## Appendix. Melting current density of a pillar cell with thermal boundary resistance

### Problem

A phase-change cell is modelled as a cylindrical Sb₂Te₃ pillar of length $L$ and diameter $d$ between two metal electrodes. A carbon interlayer of thickness $t$ and the same diameter separates the pillar from each electrode. All material and interface parameters below are assumed round values, so the results belong to the model and are not measured properties of Sb₂Te₃ or carbon.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Pillar length | $L$ | 40 nm | given |
| Pillar diameter | $d$ | 30 nm | given |
| Interlayer thickness | $t$ | 3 nm | given |
| Electrode temperature | $T_0$ | 300 K | given |
| Melting temperature | $T_m$ | 900 K | assumed |
| Pillar thermal conductivity | $k$ | 1.0 W/(m K) | assumed |
| Pillar resistivity | $\rho$ | 1.0 × 10⁻⁵ Ω m | assumed |
| Carbon thermal conductivity | $k_c$ | 0.25 W/(m K) | assumed |
| Carbon resistivity, part (d) | $\rho_c$ | 1.0 × 10⁻⁴ Ω m | assumed |

The assumed thermal resistances of unit area are $R_1$ = 8.0 × 10⁻⁹ m² K/W for the pillar–carbon interface and $R_2$ = 5.0 × 10⁻⁹ m² K/W for the carbon–electrode interface. A reference cell without interlayers has an assumed pillar–electrode resistance $R_0$ = 5.0 × 10⁻⁹ m² K/W.

The premises are:

1. The side wall is thermally and electrically insulating, and the current density $J$ is uniform, so the problem is one-dimensional.
2. The state is steady, and both electrodes are held at $T_0$.
3. Heat flows by Fourier's law, and all parameters are independent of temperature and field.
4. Joule heating is the sole heat source. Thermoelectric effects and electrical contact resistances are set to zero.
5. In parts (a) to (c) the interlayers generate no heat, that is, $\rho_c=0$.

The melting current density $J_m$ is defined as the value of $J$ at which the hottest point of the pillar reaches $T_m$.

**(a)** Derive $J_m$ for a boundary resistance $R_b$ at each electrode.

**(b)** Find the current density, current, voltage and power at the onset of melting, with and without interlayers.

**(c)** Find the temperature of the pillar's end faces at that onset, and the dependence of $J_m$ on $L$.

**(d)** Repeat (b) for the cell with interlayers when their Joule heat is included.

### Solution

**(a) Temperature profile and melting condition**

Let $x$ run along the axis, with the end faces at $x=\pm L/2$. Write $\theta(x)=T(x)-T_0$ and $\Delta T=T_m-T_0$. The heat generated per unit volume is $q=\rho J^2$, and the steady heat equation is

$$k\,\theta''(x)=-q. \tag{1}$$

The boundary resistance $R_b$ is the temperature drop from an end face to its electrode divided by the outward heat flux. With no heat generated in an interlayer, the same flux crosses both of its interfaces and the carbon between them. The three drops therefore add:

$$R_b=R_1+\frac{t}{k_c}+R_2. \tag{2}$$

In the reference cell $R_b=R_0$. The outward flux is $-k\theta'$ at $x=L/2$ and $+k\theta'$ at $x=-L/2$, so the boundary conditions are

$$\theta(\pm L/2)=\mp kR_b\,\theta'(\pm L/2). \tag{3}$$

Integrating Eq. (1) twice gives $\theta=-qx^2/(2k)+c_1x+c_0$. The difference of the two conditions (3) gives $c_1(L+2kR_b)=0$, hence $c_1=0$. Their sum gives $c_0=qL^2/(8k)+qLR_b/2$. Thus

$$\theta(x)=\frac{q}{2k}\left(\frac{L^2}{4}-x^2\right)+\frac{qLR_b}{2}. \tag{4}$$

The first term is the rise inside the pillar. The second is the drop across either boundary, which carries half of the generated heat, a flux $qL/2$. The maximum lies at the centre:

$$\theta(0)=\frac{\rho J^2L^2}{8k}(1+b),\qquad b=\frac{4kR_b}{L}. \tag{5}$$

The dimensionless number $b$ is the ratio of the boundary drop to the internal rise. No melt has formed before the centre reaches $T_m$, so latent heat does not enter. Setting $\theta(0)=\Delta T$ gives

$$\boxed{J_m=\sqrt{\frac{8k\,\Delta T}{\rho L^2\,(1+4kR_b/L)}}} \tag{6}$$

The numerator has the unit W/m and the denominator Ω m³. Since W/Ω = A², the root has the unit A/m².

With the cross-section $A=\pi d^2/4$, the current, voltage and power at the onset of melting are

$$I_m=J_mA,\qquad V_m=\rho LJ_m=\sqrt{\frac{8k\rho\,\Delta T}{1+b}},\qquad P_m=I_mV_m=\frac{8kA\,\Delta T}{L(1+b)}. \tag{7}$$

**(b) Numerical values**

The data give $\Delta T$ = 600 K and $A$ = 7.07 × 10⁻¹⁶ m². Then $8k\Delta T$ = 4800 W/m and $\rho L^2$ = 1.60 × 10⁻²⁰ Ω m³. The root of their ratio is the melting current density for $R_b=0$,

$J_0$ = 5.48 × 10¹¹ A/m² = 5.48 × 10⁷ A/cm²,

and Eq. (6) reads $J_m=J_0/\sqrt{1+b}$.

The carbon contributes $t/k_c$ = 1.20 × 10⁻⁸ m² K/W, so Eq. (2) gives $R_b$ = 2.50 × 10⁻⁸ m² K/W. Hence $4kR_b$ = 100 nm, and division by $L$ = 40 nm gives $b$ = 2.50. For the reference cell $4kR_0$ = 20 nm and $b$ = 0.500. Equations (6) and (7) yield:

| Quantity | $R_b=0$ | Reference cell | With interlayers |
|---|---|---|---|
| $J_m$ (A/cm²) | 5.48 × 10⁷ | 4.47 × 10⁷ | 2.93 × 10⁷ |
| $I_m$ (mA) | 0.387 | 0.316 | 0.207 |
| $V_m$ (V) | 0.219 | 0.179 | 0.117 |
| $P_m$ (mW) | 0.0848 | 0.0565 | 0.0242 |

Relative to the reference cell, the interlayers lower the melting current by 34.5 % and the power by 57.1 %.

**(c) End-face temperature and length dependence**

At $J=J_m$, Eqs. (4) and (5) give the end-face temperature

$$T_f=T_0+\Delta T\,\frac{b}{1+b}. \tag{8}$$

This is 500 K in the reference cell and 729 K with interlayers. The difference between centre and end face thus falls from 400 K to 171 K.

With interlayers, the flux through each face is $\rho J_m^2L/2$ = 1.71 × 10¹⁰ W/m². It produces drops of 137 K at the pillar–carbon interface, 206 K in the carbon and 85.7 K at the carbon–electrode interface. Their sum is $T_f-T_0$ = 429 K.

At fixed $R_b$, Eq. (6) gives $J_m\propto(L^2+4kR_bL)^{-1/2}$, so

$$\frac{d\ln J_m}{d\ln L}=-\frac{1+b/2}{1+b}. \tag{9}$$

For $L\gg4kR_b$ the slope tends to $-1$ and $J_m$ approaches $J_0$. For $L\ll4kR_b$ it tends to $-1/2$, and $J_m$ approaches $\sqrt{2\Delta T/(\rho LR_b)}$, which is independent of $k$. The cell with interlayers has $b>1$, so its boundaries take the larger share of $\Delta T$, and its slope is −0.643.

The curves of $J_m$ against $L$ lie far below $J_0$ for short pillars and approach it for long ones, as the logarithmic plot of Eq. (6) shows with $k$, $\rho$, $\Delta T$ and each cell's $R_b$ fixed at the values of part (b). With interlayers, the curve bends from the short-pillar limit of slope $-1/2$ to the line $J_0$ of slope $-1$ around $L=4kR_b$ = 100 nm, where $b=1$ and the two limits cross. The reference cell makes the same change around $4kR_0$ = 20 nm, so it stays close to $J_0$ down to shorter lengths.

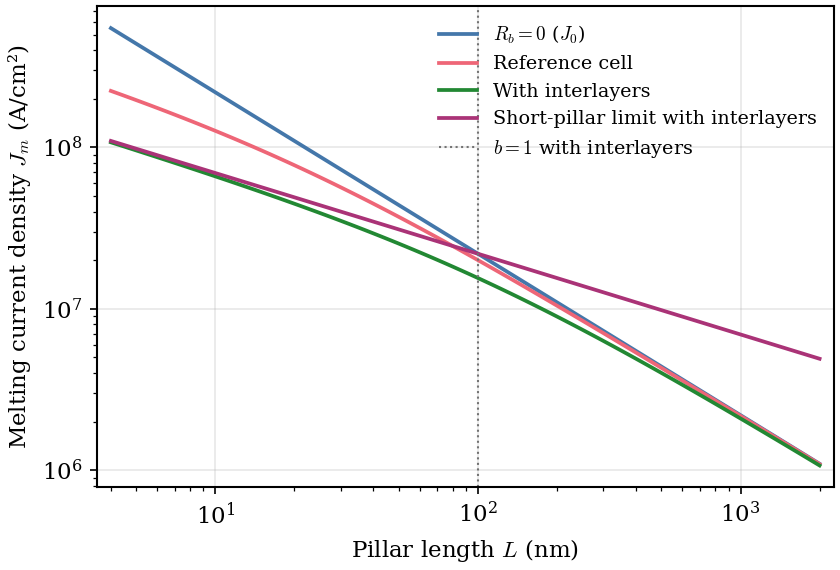

**(d) Joule heat in the interlayers**

The stack remains symmetric, so the flux vanishes at $x=0$ and each end face still passes $\rho J^2L/2$. At a depth $s$ into an interlayer, measured from the pillar, energy conservation gives the outward flux

$$\varphi(s)=J^2\left(\frac{\rho L}{2}+\rho_c s\right).$$

Heat flows outward throughout each half of the stack, so the centre remains the hottest point. Adding the drops from centre to electrode gives

$$\theta(0)=\frac{\rho J^2L^2}{8k}+R_1\varphi(0)+\frac{1}{k_c}\int_0^t\varphi(s)\,ds+R_2\varphi(t)=J^2\,(r_pZ_p+r_cZ_c). \tag{10}$$

Here $r_p=\rho L$ and $r_c=2\rho_ct$ are the electrical resistance–area products of the pillar and of the two interlayers together. The coefficients

$$Z_p=\frac{L}{8k}+\frac{R_b}{2},\qquad Z_c=\frac{t}{4k_c}+\frac{R_2}{2}$$

are the rises of the centre temperature per unit areal power dissipated in each, with $R_b$ still given by Eq. (2). Denoting the new onset values by primes,

$$J_m'=\sqrt{\frac{\Delta T}{r_pZ_p+r_cZ_c}},\qquad V_m'=(r_p+r_c)J_m',\qquad P_m'=A\,\Delta T\,\frac{r_p+r_c}{r_pZ_p+r_cZ_c}. \tag{11}$$

For $r_c=0$ these reduce to Eqs. (6) and (7). For $r_c>0$ the denominator grows, so $J_m'<J_m$. The power is $A\Delta T$ divided by a weighted mean of $Z_p$ and $Z_c$. Since

$$Z_p-Z_c=\frac{L}{8k}+\frac{R_1}{2}+\frac{t}{4k_c}>0,$$

that mean lies below $Z_p$, and $P_m'>P_m$.

The data give $r_p$ = 4.00 × 10⁻¹³ Ω m², $r_c$ = 6.00 × 10⁻¹³ Ω m², $Z_p$ = 1.75 × 10⁻⁸ m² K/W and $Z_c$ = 5.50 × 10⁻⁹ m² K/W. Equation (11) then yields

$J_m'$ = 2.41 × 10⁷ A/cm², $I_m'=J_m'A$ = 0.171 mA, $V_m'$ = 0.241 V and $P_m'$ = 0.0412 mW.

Compared with the reference cell, the model cell with resistive carbon interlayers begins to melt at a current lower by 46.0 % and a power lower by 27.2 %, and it requires a voltage higher by 34.9 %.